QUESTION

Which relaxation energy has to beat U before an oxygen vacancy in HfO₂ becomes a negative-U centre?

I am modelling an oxygen vacancy in HfO₂ as one localised level that holds up to two electrons. The Hf neighbours move outward when the vacancy is ionised. My energy has an on-site repulsion U, a linear coupling −λnx between the electron number n and the displacement x of the neighbours, and an elastic term kx²/2.

One electron gains λ²/(2k) by relaxation, so I expected pairing for λ²/(2k) > U. Two electrons on one vacancy gain 2λ²/k, which suggests 2λ²/k > U instead. The Anderson criterion says λ²/k > U. Where does that come from, and in what sense do the electrons "pair" if they still repel each other with the same U?

ANSWER

The criterion is λ²/k > U. Pairing moves an electron from one singly occupied vacancy to another, and then both vacancies relax. Each relaxation gains λ²/(2k), so your first energy enters twice. Your second energy, 2λ²/k, must be reduced by what the two separate electrons had already gained, which is λ²/k in total. Here is the full derivation.

Premises and conventions

(a) The vacancy has one orbital level. Its occupation is n = n↑ + n↓, where n↑ and n↓ are each 0 or 1. The charge states are V²⁺ for n = 0, V⁺ for n = 1 and V⁰ for n = 2.

(b) The coordinate x is the common displacement of the Hf neighbours, positive towards the vacancy. Its zero is the equilibrium position for n = 0. The stiffness k > 0 belongs to this collective motion and does not depend on n. The mass of the motion is M.

(c) The coupling is linear in x, with λ > 0. Electrons in the level therefore pull the neighbours inward, and removing them lets the neighbours move outward, as you describe.

(d) Different vacancies are identical and do not interact, but electrons can pass between them through the host. There is no magnetic field, so both spin directions have the same energy.

With ε the level energy at x = 0 and p the momentum conjugate to x, the Hamiltonian of one vacancy is

   H = εn + U n↑n↓ − λnx + kx²/2 + p²/(2M).   (1)

Step 1: write the repulsion in terms of n

Since n↑ and n↓ are 0 or 1, each equals its own square. Hence

   n² = n↑ + n↓ + 2n↑n↓ = n + 2n↑n↓,

   n↑n↓ = n(n − 1)/2.   (2)

The repulsion is thus 0, 0 and U for n = 0, 1 and 2.

Step 2: relax the lattice at fixed n

Complete the square in the two terms that contain x:

   kx²/2 − λnx = (k/2)(x − λn/k)² − λ²n²/(2k).   (3)

Because k is positive, the minimum lies at

   xₙ = λn/k.   (4)

Each added electron moves the equilibrium inward by λ/k. Full ionisation, from V⁰ to V²⁺, moves the neighbours outward by 2λ/k.

The kinetic term does not spoil this result. The number n commutes with H, so each value of n can be treated separately. At fixed n the shift λn/k is a constant, and the new coordinate X = x − λn/k has the same conjugate momentum p. What remains is a harmonic oscillator of frequency ω = √(k/M), with the same ω for every n. The ground-state energies are therefore

   Eₙ = εn + Un(n − 1)/2 − λ²n²/(2k) + ħω/2.   (5)

Step 3: compare the right states

Pairing is the reaction

   V⁺ + V⁺ → V⁰ + V²⁺.

It conserves the number of electrons and the number of vacancies. Its energy defines the effective repulsion:

   U_eff = E₂ + E₀ − 2E₁.   (6)

From (5), the three energies are

   E₀ = ħω/2,
   E₁ = ε − λ²/(2k) + ħω/2,
   E₂ = 2ε + U − 2λ²/k + ħω/2.

In (6) the level energy cancels, because 2ε − 2ε = 0. The zero-point energy cancels too, because ħω/2 + ħω/2 − 2(ħω/2) = 0. The relaxation terms give −2λ²/k + 2·λ²/(2k) = −λ²/k. The result is

   U_eff = U − λ²/k.   (7)

U_eff is negative when λ²/k > U.

Identity (2) shows the same thing at the level of the interaction. Inserting n² = n + 2n↑n↓ in the relaxation energy gives

   −λ²n²/(2k) = −(λ²/(2k)) n − (λ²/k) n↑n↓.

The first part is gained by each electron by itself and lowers the level. The second part requires both electrons on the same vacancy, and it acts as an attraction of strength λ²/k.

Step 4: why the electrons still repel with U

Follow the transfer of one electron in two stages. At the start, two V⁺ vacancies are both relaxed at x = λ/k.

First, move the electron while the neighbours stay where they are. At any common fixed x, the terms εn, −λnx and kx²/2 are constant or linear in n. They contribute nothing to the combination "n = 2 plus n = 0 minus twice n = 1". The repulsion contributes U. The transfer on a frozen lattice therefore costs the full U.

Second, let both vacancies relax.

   Emptied vacancy: x goes from λ/k to 0. The elastic energy released is (k/2)(λ/k)² = λ²/(2k).

   Filled vacancy: x goes from λ/k to 2λ/k. By (3) its energy lies (k/2)(λ/k)² = λ²/(2k) above its minimum at the start, so it releases λ²/(2k).

The total is U − λ²/(2k) − λ²/(2k) = U − λ²/k, in agreement with (7). The Hf neighbours of the emptied vacancy move outward and those of the filled one move inward. The direct repulsion is unchanged throughout, and the lattice pays for it.

Step 5: does the choice of reference geometry matter?

Suppose you measure displacements from the neutral vacancy instead, with y = x − 2λ/k. Substitution gives

   −λnx + kx²/2 = −λ(n − 2)y + ky²/2 − 2λ²n/k + 2λ²/k.

The last two terms are linear in n and constant, so they drop out of (6). Relaxing y gives −λ²(n − 2)²/(2k), whose values for n = 0, 1, 2 are −2λ²/k, −λ²/(2k) and 0. Their contribution to (6) is 0 − 2λ²/k + λ²/k = −λ²/k, as before.

Step 6: from a negative U_eff to pairing

Take N vacancies that share Q electrons, with Q ≤ 2N. Let N₀, N₁ and N₂ be the numbers of vacancies with 0, 1 and 2 electrons. Counting electrons and vacancies gives

   N₁ = Q − 2N₂,   N₀ = N − Q + N₂.

The total energy follows by substitution:

   E_tot = N₀E₀ + N₁E₁ + N₂E₂
         = NE₀ + Q(E₁ − E₀) + N₂U_eff.   (8)

At fixed N and Q, the last term decides the ground state.

   U_eff > 0: N₂ takes its smallest possible value. This is 0 for Q ≤ N and Q − N for Q > N. The electrons spread out.

   U_eff < 0: N₂ takes its largest possible value. For even Q this is Q/2, and every electron is paired. For odd Q one electron is left over.

   U_eff = 0: all allowed values of N₂ have the same energy.

This is the precise meaning of "pair" here: two electrons of opposite spin occupy the same vacancy, and another vacancy is left empty.

Step 7: the same statement in terms of the Fermi level

Let the vacancy exchange electrons with a reservoir of chemical potential μ, and compare Gₙ = Eₙ − μn. The charge states V²⁺ and V⁺ have equal G at μ₁, and V⁺ and V⁰ have equal G at μ₂:

   μ₁ = E₁ − E₀ = ε − λ²/(2k),
   μ₂ = E₂ − E₁ = ε + U − 3λ²/(2k),
   μ₂ − μ₁ = U_eff.   (9)

For V⁺ to be the ground state, μ would have to lie above μ₁ and below μ₂. With U_eff < 0 no such μ exists. The vacancy passes directly from V²⁺ to V⁰ at the midpoint

   μ_p = (E₂ − E₀)/2 = ε + U/2 − λ²/k.   (10)

At this point G₀ = G₂, and V⁺ lies higher by

   G₁ − G₀ = (2E₁ − E₂ − E₀)/2 = −U_eff/2.   (11)

At temperature T, write k_B for the Boltzmann constant to keep it apart from the stiffness k. The oscillator has the same excitation energies for every n, so its partition function is a common factor and cancels. V⁺ has two spin states, while V²⁺ and V⁰ have one each. At μ = μ_p the fraction of vacancies in the state V⁺ is therefore

   P₁ = 2 exp(U_eff/(2k_BT)) / [2 + 2 exp(U_eff/(2k_BT))]
      = 1 / [1 + exp(−U_eff/(2k_BT))].   (12)

V²⁺ and V⁰ are equally likely at μ_p, so the mean occupation is one electron per vacancy. For U_eff = 0 the fraction is 1/2. It falls below 1/2 when U_eff is negative and rises above 1/2 when U_eff is positive.

Numerical illustration: a model oxygen vacancy in HfO₂

The following three parameters are assumed, so the results belong to this model vacancy:

   U = 0.4 eV,
   λ = 5 eV/Å,
   k = 40 eV/Å².

Displacements. By (4), the Hf neighbours sit 0.125 Å inward of their V²⁺ positions in V⁺, and 0.250 Å inward in V⁰. Full ionisation moves them outward by the latter distance.

Energy balance. Moving an electron from one V⁺ to another on a frozen lattice costs 0.4 eV. Each of the two vacancies then gains λ²/(2k) = 0.3125 eV by relaxing. The sum of the gains is λ²/k = 0.625 eV, and

   U_eff = −0.225 eV.

The criterion is met, and the electrons pair. The test in your first attempt would have given the opposite verdict, because λ²/(2k) by itself is smaller than U here.

Threshold. At the same U and k, setting U_eff = 0 gives λ = √(kU) = 4 eV/Å. The assumed coupling lies above this value.

Both curves for V⁰ + V²⁺ start at the full repulsion U on the frozen lattice, q = 0, but only the one for the assumed coupling has its minimum below the energy of two relaxed V⁺; for λ = 3 eV/Å the minimum stays above it. Plotted is the total energy of two vacancies, measured from two relaxed V⁺, when the neighbours of one move inward by q and those of the other outward by q from x = λ/k. In V⁰ + V²⁺ the inward motion belongs to the filled vacancy, and U = 0.4 eV and k = 40 eV/Å² are held fixed.

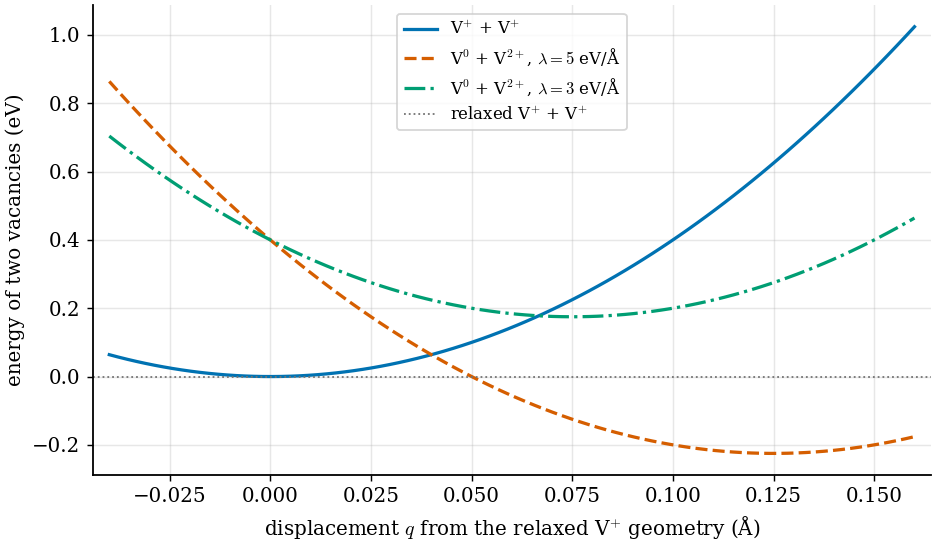

Occupation. Take T = 300 K and the Fermi level at μ_p. By (11), V⁺ lies 0.1125 eV above the other two charge states. Equation (12) then puts 1.27 percent of the vacancies in the state V⁺, and the rest are divided equally between V²⁺ and V⁰. With the same U but a rigid lattice, λ = 0, the midpoint shifts to ε + U/2 and the V⁺ fraction there is 99.96 percent. In this model, the outward and inward motion of the Hf neighbours turns a mostly singly occupied set of vacancies into a mostly paired one.